# How a gap correlation becomes a lineshape function

Take a model molecule with one harmonic mode, whose excited surface is a displaced copy of the ground surface. As the mode vibrates in thermal equilibrium, the electronic gap fluctuates about its mean. The correlation $C$ of these fluctuations depends only on the delay $\tau_1-\tau_2$, so panel (a) is striped parallel to its diagonal.

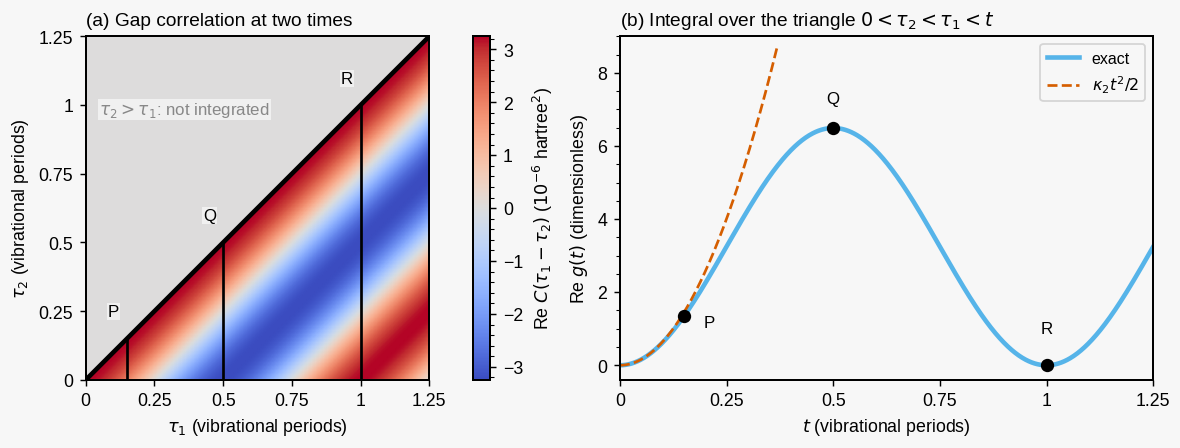

**One strip.** The lineshape function $g(t)$ integrates $C$ over the triangle up to $\tau_1=t$. Advancing $t$ adds a thin vertical strip, so the integral along that strip is the slope in (b).

**Short times.** Up to P, the triangle is almost uniformly red. Its area, $t^2/2$, times the variance $\kappa_2=C(0)$ gives the dashed parabola.

**The bend.** Differentiating once more gives $\mathrm{Re}\,g''(t)=\mathrm{Re}\,C(t)$: the colour along the bottom edge of (a) is the curvature in (b). Follow that edge to its first colourless point; at the same time in (b), the curve is steepest.

**The turn.** Along line Q, red and blue cancel, so the slope vanishes. Beyond Q, blue outweighs red and the accumulated integral shrinks.

**The return.** At R, the whole triangle cancels. The optical response has magnitude $e^{-\mathrm{Re}\,g}$, so read the curve there: the response has fully revived. Repeated every period, this revival makes the spectrum a series of sharp lines, one vibrational quantum apart.